# Competitive unified statistical branching: one well, one entrance, two exits

## The model and its premises

Consider one reaction step in a model oxygen process plasma that is fed with HD:

$$\mathrm{O}(^1D)+\mathrm{HD}\;\rightleftharpoons\;\mathrm{HOD}^*\;\longrightarrow\;\begin{cases}\mathrm{OH}+\mathrm{D}\\ \mathrm{OD}+\mathrm{H}\end{cases}$$

We want the rate at which each product forms and the ratio of the two rates. We assume that the reaction passes through a potential well, the complex HOD\*, which has three bottlenecks: an entrance, labelled "in", and two parallel exits, $i=\mathrm{OH},\mathrm{OD}$. The well and its parameters are assumed, so the numerical results belong to the model and are not data for the real reaction.

The energy $E$ is measured from the ground state of the reactants, and $\beta=1/k_BT$. Each bottleneck $a$ is a dividing surface across its own branch of the reaction path. Its channel count $N_a(E)$ is the number of states of motion transverse to the path that are open at energy $E$. Following variational transition-state theory, we place each surface where this count is smallest.

A *shell* is an energy interval of width $\Delta$ over which the counts and the density of states $\rho$ of the well are taken as constant. An *occupation* is the number of systems per unit volume in one quantum state, with the centre-of-mass motion summed over. The premises are these:

1. **Transition-state flux.** A system that crosses a bottleneck reaches the region behind it without recrossing. If the states on one side have occupation $f$, the one-way flux is $N_a f\Delta/h$, where $h$ is Planck's constant. The same $N_a$ applies in both directions.
2. **Loss of memory.** The well is deep in the sense that all its states within a shell have the same occupation, however they were filled.
3. **Thermal reactants.** The incoming states have occupation $f_R(E)=n_{\mathrm O}n_{\mathrm{HD}}\,e^{-\beta E}/\Phi_R$. Here $n_{\mathrm O}$ and $n_{\mathrm{HD}}$ are number densities, and $\Phi_R$ is the partition function per unit volume for the relative translation and internal states of the reactants.
4. **Irreversible exits.** Products do not return, and the three bottlenecks are the sole ways out of the well.
5. **Labels.** A shell is labelled by its energy. If the total angular momentum $J$ is conserved as well, a shell is labelled by the pair $(E,J)$.

The complex undergoes no collisions until these are introduced with the two-shell model.

## The smallest model: one shell

With one shell there is one unknown, the occupation $f$ of the well. The shell holds $\rho\Delta f$ complexes per unit volume. It gains through the entrance and loses through all three bottlenecks. After cancelling $\Delta$, the balance reads

$$h\rho\,\frac{df}{dt}=N_{\rm in}f_R-N_\Sigma f,\qquad N_\Sigma=N_{\rm in}+N_{\rm OH}+N_{\rm OD}. \tag{1}$$

Each loss term has the Rice–Ramsperger–Kassel–Marcus (RRKM) rate constant $N_a/h\rho$. For a well that starts empty, with $f_R$ held constant,

$$f(t)=f_R\,\frac{N_{\rm in}}{N_\Sigma}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{h\rho}{N_\Sigma}. \tag{2}$$

In the steady state the flux through exit $i$ is $N_if\Delta/h$ with $f=f_RN_{\rm in}/N_\Sigma$. We write this flux as $N_{i,\rm eff}f_R\Delta/h$, which defines the count of a single bottleneck that would pass the same flux:

$$N_{i,\rm eff}=\frac{N_{\rm in}N_i}{N_{\rm in}+N_{\rm OH}+N_{\rm OD}}. \tag{3}$$

The density of states sets the lifetime $\tau$ and cancels from the steady flux. A complex leaves through bottleneck $a$ with probability $\int_0^\infty (N_a/h\rho)\,e^{-t/\tau}dt=N_a/N_\Sigma$. We name these probabilities

$$u=\frac{N_{\rm in}}{N_\Sigma},\qquad v_i=\frac{N_i}{N_\Sigma},\qquad u+\sum_i v_i=1. \tag{4}$$

Thus $N_{i,\rm eff}=N_{\rm in}v_i$ is the capture count times the probability of leaving through exit $i$. The probability $u$ of returning to the reactants is also the steady filling $f/f_R$ of the well.

Assume 3 open channels for OH and 6 for OD. Three assumed entrance counts then give:

| $N_{\rm in}$ | $N_{\rm OH,eff}$ | $N_{\rm OD,eff}$ | Return probability $u$ | OD/OH |
|---|---|---|---|---|
| 1 | 0.300 | 0.600 | 0.100 | 2 |
| 9 | 1.50 | 3 | 0.500 | 2 |
| 90 | 2.73 | 5.45 | 0.909 | 2 |

From the first row to the last, both product fluxes grow by a factor of 9.09, and their ratio stays the same. With an assumed density of 10 states per meV, the lifetime in the first row is 4.14 ps.

## Comparison with the general statement at fixed energy

Each further exit adds one loss term to Eq. (1). For any number of parallel exits the same steps give the competitive unified statistical result for a deep well:

$$\boxed{N_{i,\rm eff}=\frac{N_{\rm in}N_i}{N_{\rm in}+\sum_jN_j}},\qquad \frac{N_{i,\rm eff}}{N_{j,\rm eff}}=\frac{N_i}{N_j}. \tag{5}$$

The entrance cancels from the branching ratio because every exit draws on the same occupation $f$. Equation (3) is the two-exit case.

Write $N_x=\sum_jN_j$. The total effective count $N_{\rm eff}=\sum_iN_{i,\rm eff}$ obeys $1/N_{\rm eff}=1/N_{\rm in}+1/N_x$. For $N_{\rm in}\ll N_x$ it tends to $N_{\rm in}$, so capture limits the rate. For $N_{\rm in}\gg N_x$ the well fills to $f_R$, and each $N_{i,\rm eff}$ tends to its transition-state value $N_i$.

To make "deep" quantitative, replace premise 2 by a repeated-passage rule. Put a surface with $N_w$ channels across the middle of the well, with $N_w$ at least as large as $N_{\rm in}$ and $N_x$. A captured system crosses it back and forth, and at each crossing it is equally likely to be in any of these channels. A pass towards the exits then ends in exit $i$ with probability $N_i/N_w$. A pass towards the entrance ends in escape with probability $N_{\rm in}/N_w$.

The system survives one round trip with probability $q=(1-N_x/N_w)(1-N_{\rm in}/N_w)$. Summing over the number of round trips gives

$$N_{i,\rm eff}^{(w)}=N_{\rm in}\frac{N_i}{N_w}\sum_{n=0}^\infty q^n=\frac{N_{\rm in}N_i}{N_{\rm in}+N_x-N_{\rm in}N_x/N_w}=\frac{N_{i,\rm eff}}{1-N_{\rm eff}/N_w}. \tag{6}$$

Equation (5) is the limit $N_w\gg N_{\rm eff}$. The correction factor is common to all exits, so it leaves the branching ratio unchanged. For an assumed $N_w$ of 1000, it raises both fluxes in the first row of the table by 0.090 %. From here on we use the deep-well limit.

## Two shells: the canonical formula

A rate constant $k_i$ is defined by writing the production rate per unit volume as $k_in_{\mathrm O}n_{\mathrm{HD}}$. With one shell, premise 3 makes every rate constant the same multiple of its count. To let the counts vary with energy we need a second shell.

Take shells $s=1,2$ of equal width at energies $E_1<E_2$, and no other states. Define normalised Boltzmann weights and a common scale for the rate constants:

$$w_s=\frac{e^{-\beta E_s}}{e^{-\beta E_1}+e^{-\beta E_2}},\qquad K=\frac{\Delta\,(e^{-\beta E_1}+e^{-\beta E_2})}{h\Phi_R}.$$

Each bottleneck, taken alone, has a transition-state rate constant referred to the reactants:

$$k_{\rm in}=K\sum_sw_sN_{{\rm in},s},\qquad k_{i0}=K\sum_sw_sN_{i,s}. \tag{7}$$

The exit constant $k_{i0}$ is therefore bimolecular. It is the rate constant for product $i$ when the well is in equilibrium with the reactants. We also write $k_\Sigma=k_{\rm in}+\sum_jk_{j0}$ and $t_s=w_sN_{\Sigma,s}$, so that $k_\Sigma=K(t_1+t_2)$.

Now let a background gas move complexes from shell 1 to shell 2 at a rate $\gamma_{12}$, and back at a rate $\gamma_{21}$. Detailed balance allows both to be described by one dimensionless coupling,

$$g=h\,w_1\rho_1\gamma_{12}=h\,w_2\rho_2\gamma_{21}.$$

Let $x_s=f_s/f_R(E_s)$ be the filling of shell $s$. In units of $Kn_{\mathrm O}n_{\mathrm{HD}}$, that shell gains $t_su_s$ by capture and loses $t_sx_s$ through the bottlenecks. The net collisional flux from shell 1 to shell 2 is $g(x_1-x_2)$. The steady state obeys

$$t_1(u_1-x_1)=g(x_1-x_2),\qquad t_2(u_2-x_2)=g(x_2-x_1). \tag{8}$$

Adding the two equations shows that the $t$-weighted mean filling does not depend on $g$:

$$\frac{t_1x_1+t_2x_2}{t_1+t_2}=\frac{t_1u_1+t_2u_2}{t_1+t_2}=\frac{k_{\rm in}}{k_\Sigma}\equiv\bar u.$$

Dividing each equation by its $t_s$ and subtracting gives $x_1-x_2=(1-\lambda)(u_1-u_2)$, where

$$\lambda=\frac{g}{g+g_*},\qquad g_*=\frac{t_1t_2}{t_1+t_2}.$$

The mean and the difference together fix the solution, $x_s=(1-\lambda)u_s+\lambda\bar u$. Inserting it into $k_i=K\sum_sw_sN_{i,s}x_s$ gives

$$k_i=(1-\lambda)\,k_i^{\mu}+\lambda\,k_i^{C}, \tag{9}$$

with the two limiting values

$$k_i^{\mu}=K\sum_sw_sN_{i,{\rm eff},s},\qquad \boxed{k_i^{C}=\frac{k_{\rm in}k_{i0}}{k_{\rm in}+\sum_jk_{j0}}}. \tag{10}$$

Without collisions ($g=0$) the rate constant is $k_i^\mu$, the Boltzmann average of the fixed-energy result. The second expression is the competitive canonical unified statistical (CCUS) formula, which has the form of Eq. (5) with each count replaced by its rate constant. It is reached for $g\gg g_*$, when collisions bring both shells to the same filling.

Since $u_1-\bar u=g_*(u_1-u_2)/t_1$ and $u_2-\bar u=-g_*(u_1-u_2)/t_2$, the two limits differ by

$$k_i^{C}-k_i^{\mu}=K\sum_st_sv_{i,s}(\bar u-u_s)=-Kg_*(u_1-u_2)(v_{i,1}-v_{i,2}). \tag{11}$$

They agree for every product when the return probability is the same in both shells.

## The two-shell model in numbers

Keep the exit counts used above for the lower shell. For the upper shell assume 20 entrance channels, 8 OH channels and 12 OD channels, and assume that it lies 50 meV higher. Its return probability is 0.500 and its OD/OH ratio is 1.50.

At a temperature of 500 K the weights $w_1$ and $w_2$ are 0.761 and 0.239. Equation (7) gives exit constants $k_{i0}/K$ of 4.19 for OH and 7.43 for OD.

We compare two entrances that differ in the lower shell. Entrance A has 1 open channel there and entrance B has 9, which gives $k_{\rm in}/K$ of 5.53 and 11.6. Equations (9) and (10) yield:

| Entrance | Coupling | $k_{\rm OH}/K$ | $k_{\rm OD}/K$ | OD/OH |
|---|---|---|---|---|
| A | $g=0$ | 1.18 | 1.89 | 1.60 |
| A | $g=g_*$ | 1.27 | 2.14 | 1.69 |
| A | $g\to\infty$ (CCUS) | 1.35 | 2.40 | 1.77 |
| B | any $g$ | 2.10 | 3.72 | 1.77 |

For entrance A the return probabilities of the two shells differ, and the CCUS total exceeds the collision-free total by 22 %. The halfway coupling $g_*$ is 4.24. With the density of states assumed earlier for the lower shell, this corresponds to an upward transfer rate $\gamma_{12}$ of 1.34 × 10¹¹ per second.

For entrance B both shells have $u_s=1/2$. The difference in Eq. (11) vanishes, and collisions change neither rate.

The CCUS branching ratio is $k_{i0}/k_{j0}$, the same for both entrances. The collision-free ratio is

$$\frac{k_{\rm OD}^\mu}{k_{\rm OH}^\mu}=\frac{\sum_sw_su_sN_{{\rm OD},s}}{\sum_sw_su_sN_{{\rm OH},s}}. \tag{12}$$

This is the mean of the two fixed-energy ratios, weighted by the OH flux that each shell supplies. The entrance sets those weights through $u_s$. The lower shell supplies 19.3 % of the OH with entrance A and 54.5 % with entrance B, which moves the ratio from 1.60 to 1.77. A thermal branching ratio can therefore depend on the entrance although the ratio in each shell does not.

The plot below shows the OD/OH ratio against the entrance count of the lower shell, at 500 K and with all other counts held fixed. The CCUS ratio stays at 1.77, while the collision-free ratio rises from 1.60 at entrance A, on the left edge, as the lower shell supplies more of the products. The curves cross at entrance B, with 9 channels, where both shells have the same return probability.

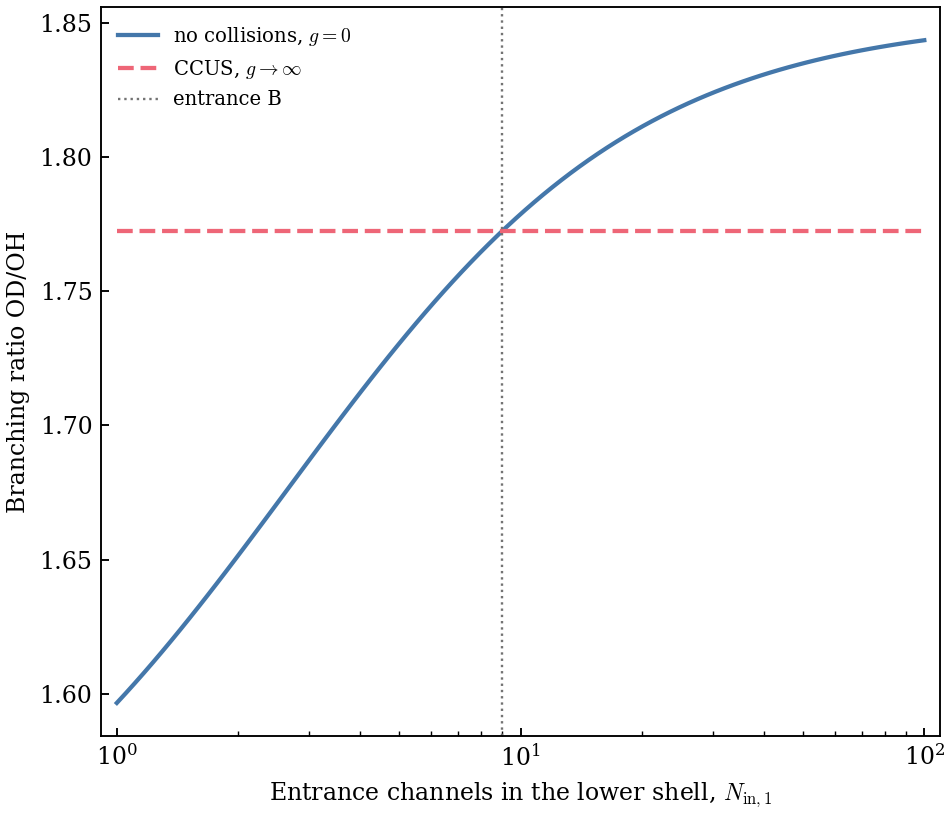

Equation (12) also applies when the shells are two values of $J$ at one energy. The Boltzmann weights are then equal, $w_1=w_2$, and each count includes the open states of all $2J+1$ projections of $J$. If $J$ is conserved, the cancellation of the entrance in Eq. (5) is thus a statement about each pair $(E,J)$.

## Comparison with the general thermal statement

For a continuum of shells the sums in Eq. (7) become integrals:

$$k_{\rm in}=\frac{1}{h\Phi_R}\int N_{\rm in}e^{-\beta E}dE,\qquad k_{i0}=\frac{1}{h\Phi_R}\int N_i\,e^{-\beta E}dE.$$

They run over all energies of the well, with each count equal to zero below its threshold. An exit that is open below the entrance threshold contributes to $k_{i0}$ at those energies as well.

Suppose that collisions hold the well in a Boltzmann distribution, so that the filling $x$ is the same at all energies. Collisions conserve the number of complexes, so the steady balance is $k_{\rm in}=xk_\Sigma$. Then $k_i=xk_{i0}$ is the CCUS formula of Eq. (10), for any number of exits and any energy dependence of the counts.

For the collision-free case, let $\langle\cdot\rangle$ denote the normalised average over energy with weight $N_\Sigma e^{-\beta E}$. Then $k_{\rm in}=k_\Sigma\langle u\rangle$ and $k_{i0}=k_\Sigma\langle v_i\rangle$, while Eq. (5) reads $N_{i,\rm eff}=N_\Sigma uv_i$. It follows that

$$k_i^\mu=k_\Sigma\langle uv_i\rangle,\qquad k_i^C=k_\Sigma\langle u\rangle\langle v_i\rangle. \tag{13}$$

The difference $k_i^C-k_i^\mu$ is $-k_\Sigma$ times the covariance of $u$ and $v_i$, and Eq. (11) is that covariance written out for two shells. Summing over the exits with $\sum_iv_i=1-u$ gives

$$\sum_ik_i^C-\sum_ik_i^\mu=k_\Sigma\left(\langle u^2\rangle-\langle u\rangle^2\right)\ge0. \tag{14}$$

Under the stated premises the CCUS total is an upper bound on the collision-free total. The bound is reached when the return probability is the same at all energies that carry weight, and in that case the two formulas agree for each product separately.